# Centroid transition-state factor for a parabolic barrier

## Statement and conventions

A particle of mass $m$ at temperature $T$ crosses a barrier whose top is the parabola $V(x)=V_b-\tfrac12 m\omega_b^2x^2$. Set $\beta=1/(k_BT)$ and $u=\beta\hbar\omega_b$. For

$$T>T_0=\frac{\hbar\omega_b}{2\pi k_B}$$

the effective classical potential at the barrier top lies below $V_b$ by $k_BT\ln\kappa$, and the centroid-constrained rate carries the factor

$$\kappa(u)=\frac{u/2}{\sin(u/2)}=1+\frac{u^2}{24}+\frac7{10}\left(\frac{u^2}{24}\right)^2+\dots ,$$

which diverges as $T$ falls to $T_0$. The quantum factor of the reactant well multiplies the rate separately.

The partition function $Z$ is an integral over paths $x(\tau)$ of period $\beta\hbar$ with weight $e^{-S/\hbar}$, where

$$S=\int_0^{\beta\hbar}\!\left[\tfrac12 m\dot x^2+V(x)\right]d\tau ,\qquad x_c=\frac1{\beta\hbar}\int_0^{\beta\hbar}\!x(\tau)\,d\tau .$$

The point $x_c$ is the centroid. The centroid density $\rho_c$ collects all paths with a given centroid, and it defines the effective classical potential $W$:

$$Z=\int\rho_c(x_c)\,dx_c,\qquad \rho_c(x_c)=\sqrt{\frac{m}{2\pi\beta\hbar^2}}\;e^{-\beta W(x_c)} .$$

For stable modes the abbreviation $g(v)=\sinh(v/2)/(v/2)$ is used.

## Problem 1. The stable oscillator

Find $W$ for $V(x)=V_0+\tfrac12m\omega^2x^2$.

**Result.**

$$W(x_c)=V_0+\tfrac12m\omega^2x_c^2+k_BT\ln g(\beta\hbar\omega).$$

**Proof.** Expand the path about its centroid,

$$x(\tau)=x_c+\sum_{n\ge1}\left(x_ne^{i\nu_n\tau}+x_n^*e^{-i\nu_n\tau}\right),\qquad \nu_n=\frac{2\pi n}{\beta\hbar}.$$

Different Fourier modes are orthogonal over one period, so

$$\frac S\hbar=\beta V(x_c)+\beta m\sum_{n\ge1}(\nu_n^2+\omega^2)|x_n|^2 .$$

The integral over the real and imaginary parts of $x_n$ gives $\pi/[\beta m(\nu_n^2+\omega^2)]$. The path measure does not depend on the potential, so it is fixed by the free particle. There translation invariance makes $\rho_c$ equal to the diagonal density matrix element,

$$\int\frac{dp}{2\pi\hbar}\,e^{-\beta p^2/2m}=\sqrt{\frac{m}{2\pi\beta\hbar^2}} .$$

Relative to the free particle, the modes with $n\ge1$ contribute

$$\prod_{n\ge1}\frac{\nu_n^2}{\nu_n^2+\omega^2}
=\prod_{n\ge1}\left[1+\frac{(\beta\hbar\omega/2)^2}{\pi^2n^2}\right]^{-1}
=\frac1{g(\beta\hbar\omega)} ,$$

by Euler's product for $\sinh$. Setting this equal to the fluctuation part of $e^{-\beta W}$ gives the result.

Integration over $x_c$ confirms the normalisation:

$$Z=\sqrt{\frac{m}{2\pi\beta\hbar^2}}\sqrt{\frac{2\pi}{\beta m\omega^2}}\;\frac{e^{-\beta V_0}}{g(\beta\hbar\omega)}=\frac{e^{-\beta V_0}}{2\sinh(\beta\hbar\omega/2)},$$

which is the sum of $e^{-\beta E_n}$ over the levels $E_n=V_0+\hbar\omega(n+\tfrac12)$.

## Problem 2. The parabolic barrier

Find $W$ for $V(x)=V_b-\tfrac12m\omega_b^2x^2$ and the temperatures at which it exists.

**Result.** For $T>T_0$,

$$W(x_c)=V_b-\tfrac12m\omega_b^2x_c^2-k_BT\ln\kappa(u),\qquad \kappa(u)=\frac{u/2}{\sin(u/2)}>1 .$$

**Proof.** The mode expansion of Problem 1 holds with $\omega^2$ replaced by $-\omega_b^2$. The unstable centroid coordinate is held fixed, so its downward curvature causes no divergence. The Gaussian integral over $x_n$ converges if $\nu_n^2>\omega_b^2$. Since $\nu_1$ is the smallest of the frequencies $\nu_n$, all these integrals converge exactly when

$$\frac{2\pi}{\beta\hbar}>\omega_b\quad\Longleftrightarrow\quad u<2\pi\quad\Longleftrightarrow\quad T>T_0 .$$

Under this condition the fluctuation factor is

$$\prod_{n\ge1}\frac{\nu_n^2}{\nu_n^2-\omega_b^2}
=\prod_{n\ge1}\left[1-\frac{u^2}{4\pi^2n^2}\right]^{-1}
=\frac{u/2}{\sin(u/2)} ,$$

by Euler's product for the sine. This is the continuation $\omega\to i\omega_b$ of $1/g(\beta\hbar\omega)$. Each factor of the product exceeds 1 and grows with $u$. Hence $\kappa>1$, and for fixed $\omega_b$ it falls as $T$ rises. The logarithm of $\kappa$ enters $W$ with a minus sign, so the barrier is lowered.

## Problem 3. High temperature and crossover

Expand $\kappa$ for small $u$ and find its leading form as $T$ approaches $T_0$ from above.

**Result.**

$$\kappa=1+\frac{u^2}{24}+\frac7{10}\left(\frac{u^2}{24}\right)^2+\dots,\qquad
\left(1-\frac{T_0}{T}\right)\kappa\to1\quad(T\to T_0^+).$$

**Proof.** Take the logarithm of the product in Problem 2 and expand each term:

$$\ln\kappa=\frac{u^2}{4\pi^2}\sum_{n\ge1}\frac1{n^2}+\frac{u^4}{32\pi^4}\sum_{n\ge1}\frac1{n^4}+\dots
=\frac{u^2}{24}+\frac15\left(\frac{u^2}{24}\right)^2+\dots ,$$

with the sums $\pi^2/6$ and $\pi^4/90$. Exponentiation gives the coefficient of $(u^2/24)^2$ as $1/2+1/5=7/10$. The leading barrier lowering at high temperature is therefore

$$k_BT\ln\kappa\simeq\frac{(\hbar\omega_b)^2}{24\,k_BT}.$$

Every factor of the product is a geometric series in $u^2$ with positive coefficients. The series for $\kappa$ thus has positive coefficients, and each truncation lies below $\kappa$ for $0<u<2\pi$.

For the crossover write $s=T_0/T$, so that $u/2=\pi s$ and $\kappa=\pi s/\sin(\pi s)$. As $s\to1^-$, $\sin(\pi s)=\sin[\pi(1-s)]\simeq\pi(1-s)$, which gives the stated limit. The rate factor has a simple pole at $T_0$, and the barrier lowering diverges logarithmically.

The factor $\kappa$ is plotted on a logarithmic scale against $T/T_0$, together with its truncations after the $u^2$ and $u^4$ terms and the pole form $1/(1-T_0/T)$; no other parameter enters. At high temperature the truncations merge with $\kappa$ from below. Towards $T_0$ they fall far short of it, and $\kappa$ approaches the pole form instead.

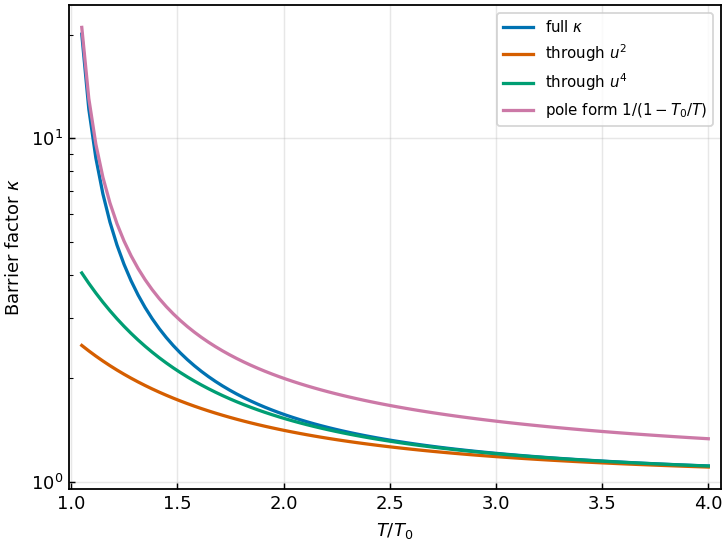

## Problem 4. From the potential to the rate

The centroid-constrained rate is defined as the classical one-way flux through the barrier top with $\rho_c$ in place of the classical density:

$$k=\sqrt{\frac{k_BT}{2\pi m}}\;\frac{\rho_c(0)}{Z_r},\qquad Z_r=\int_{\rm well}\rho_c\,dx_c .$$

Show that $k$ carries the factor $\kappa$, and compare it with the thermal flux obtained from the quantum transmission probability of the parabola.

**Result.** Both routes give

$$kZ_r=\frac{k_BT}{2\pi\hbar}\,\kappa(u)\,e^{-\beta V_b}\qquad(T>T_0).$$

**Proof.** The square root in the definition is the Maxwell average of the velocity over positive velocities, with negative ones counted as zero. Insert $\rho_c(0)$ from Problem 2:

$$kZ_r=\sqrt{\frac{k_BT}{2\pi m}}\sqrt{\frac{m}{2\pi\beta\hbar^2}}\;\kappa\,e^{-\beta V_b}
=\frac{k_BT}{2\pi\hbar}\,\kappa\,e^{-\beta V_b}.$$

For the second route let the parabola extend to all energies. Its transmission probability at energy $E=V_b+\varepsilon$ is $[1+e^{-2\pi\varepsilon/\hbar\omega_b}]^{-1}$. With $y=2\pi\varepsilon/(\hbar\omega_b)$ and $s=u/2\pi$ the thermal flux is

$$\frac1{2\pi\hbar}\int_{-\infty}^{\infty}\frac{e^{-\beta(V_b+\varepsilon)}\,d\varepsilon}{1+e^{-2\pi\varepsilon/\hbar\omega_b}}
=\frac{k_BT}{2\pi\hbar}\,e^{-\beta V_b}\;s\int_{-\infty}^{\infty}\frac{e^{-sy}}{1+e^{-y}}\,dy .$$

The substitution $t=1/(1+e^{-y})$ turns the last integral into

$$\int_0^1t^{-s}(1-t)^{s-1}dt=\Gamma(1-s)\Gamma(s)=\frac{\pi}{\sin\pi s},\qquad 0<s<1 .$$

Since $\pi s=u/2$, the flux again contains $\kappa(u)$. The integral converges at $y\to-\infty$ for $s<1$, which is the condition $T>T_0$ found from the first Fourier mode.

## Problem 5. A well and a saddle in three dimensions

Let the well be harmonic with frequencies $\omega_1,\omega_2,\omega_3$ and minimum energy zero. Let the saddle have energy $V_b$, one unstable mode $\omega_b$ and two stable modes $\omega_1',\omega_2'$. Extend both quadratic forms over the ranges of integration, and put the dividing plane through the saddle, normal to the unstable mode. Find the rate through this saddle.

**Result.** With $u_i=\beta\hbar\omega_i$ and $u_j'=\beta\hbar\omega_j'$,

$$k=\frac{\omega_1\omega_2\omega_3}{2\pi\,\omega_1'\omega_2'}\,e^{-\beta V_b}\;\kappa(u)\,A,\qquad
A=\frac{g(u_1)g(u_2)g(u_3)}{g(u_1')g(u_2')} .$$

**Proof.** In normal coordinates the action separates, so the fluctuation factors multiply. The well density carries $1/[g(u_1)g(u_2)g(u_3)]$, and the saddle density carries $\kappa(u)/[g(u_1')g(u_2')]$. Their ratio is $\kappa A$. The common prefactor of the centroid densities cancels.

Each remaining integral over a stable centroid coordinate equals $\sqrt{2\pi k_BT/m}$ divided by the frequency of that mode. There are two such integrals on the plane and three in the well, so

$$\sqrt{\frac{k_BT}{2\pi m}}\left(\frac{2\pi k_BT}{m}\right)^{-1/2}\frac{\omega_1\omega_2\omega_3}{\omega_1'\omega_2'}
=\frac{\omega_1\omega_2\omega_3}{2\pi\,\omega_1'\omega_2'} .$$

Multiplication by $e^{-\beta V_b}\kappa A$ gives the result. The factor $\kappa$ belongs to the unstable mode. The factor $A$ contains the zero-point and thermal effects of the stable modes.

## Problem 6. Hydrogen between tetrahedral sites of a bcc contact metal

A hydrogen atom hops between neighbouring tetrahedral sites in a model bcc contact metal. The host atoms are held fixed, and successive hops are independent. All energies and the lattice parameter below are assumed:

| Assumed parameter | Value |
|---|---|
| Barrier $V_b$ | 0.2 eV |
| Unstable mode $\hbar\omega_b$ | 80 meV |
| Well mode $\hbar\omega_1$ | 100 meV |
| Well modes $\hbar\omega_2=\hbar\omega_3$ | 120 meV |
| Saddle mode $\hbar\omega_1'$ | 130 meV |
| Saddle mode $\hbar\omega_2'$ | 150 meV |
| Lattice parameter $a$ | 0.3 nm |

Find the crossover temperature, the hop rate $k$ to one neighbour and the diffusion coefficient $D$ at 200, 300 and 600 K. Then find the ratio of the hydrogen and deuterium rates at 300 K.

**Result.** The crossover lies at $T_0=$ 148 K, below all three temperatures. The model gives

| $T$ (K) | $\kappa$ | $k_BT\ln\kappa$ (meV) | $A$ | $k$ (s$^{-1}$) | $D$ (cm$^2$/s) |
|---|---|---|---|---|---|
| 200 | 3.17 | 19.9 | 1.32 | 6.85 × 10⁸ | 5.14 × 10⁻⁸ |
| 300 | 1.55 | 11.3 | 1.08 | 1.31 × 10¹⁰ | 9.80 × 10⁻⁷ |
| 600 | 1.11 | 5.26 | 1.00 | 4.14 × 10¹¹ | 3.10 × 10⁻⁵ |

At 300 K the isotope ratio is $k_{\rm H}/k_{\rm D}=$ 1.89.

**Solution.** The assumed unstable mode gives $T_0=\hbar\omega_b/(2\pi k_B)$ directly. At 300 K, $u=$ 3.09, so $\kappa=$ 1.55, while the truncation $1+u^2/24$ gives 1.40. The prefactor $\omega_1\omega_2\omega_3/(2\pi\omega_1'\omega_2')$ is 1.79 × 10¹³ s$^{-1}$. Problem 5 then gives the rates in the table.

For diffusion take the tetrahedral site at $a(\tfrac12,\tfrac14,0)$. Its four nearest tetrahedral sites are reached by the displacements

$$\frac a4(-1,1,0),\quad\frac a4(1,1,0),\quad\frac a4(0,-1,1),\quad\frac a4(0,-1,-1).$$

Each has squared length $a^2/8$, and their sum is zero. All sites are equivalent by symmetry, so the mean displacement of the next hop vanishes whatever the previous hop was. Cross terms between hops therefore drop out of the mean square displacement. The total hop rate is $4k$, and cubic symmetry makes diffusion isotropic, so

$$6D=4k\,\frac{a^2}{8}\quad\Longrightarrow\quad D=\frac{ka^2}{12}.$$

For deuterium the potential is unchanged, and every frequency is multiplied by $\sqrt{m_{\rm H}/m_{\rm D}}$, with masses 1.008 amu and 2.014 amu. The crossover moves down to 105 K. At 300 K the barrier factor becomes 1.23, compared with 1.55 for hydrogen.

The classical prefactor contains three frequencies above and two below, so it scales as $m^{-1/2}$. Without quantum factors the isotope ratio would be $\sqrt{m_{\rm D}/m_{\rm H}}=$ 1.41. The factors $\kappa A$ raise it to 1.89 in this model.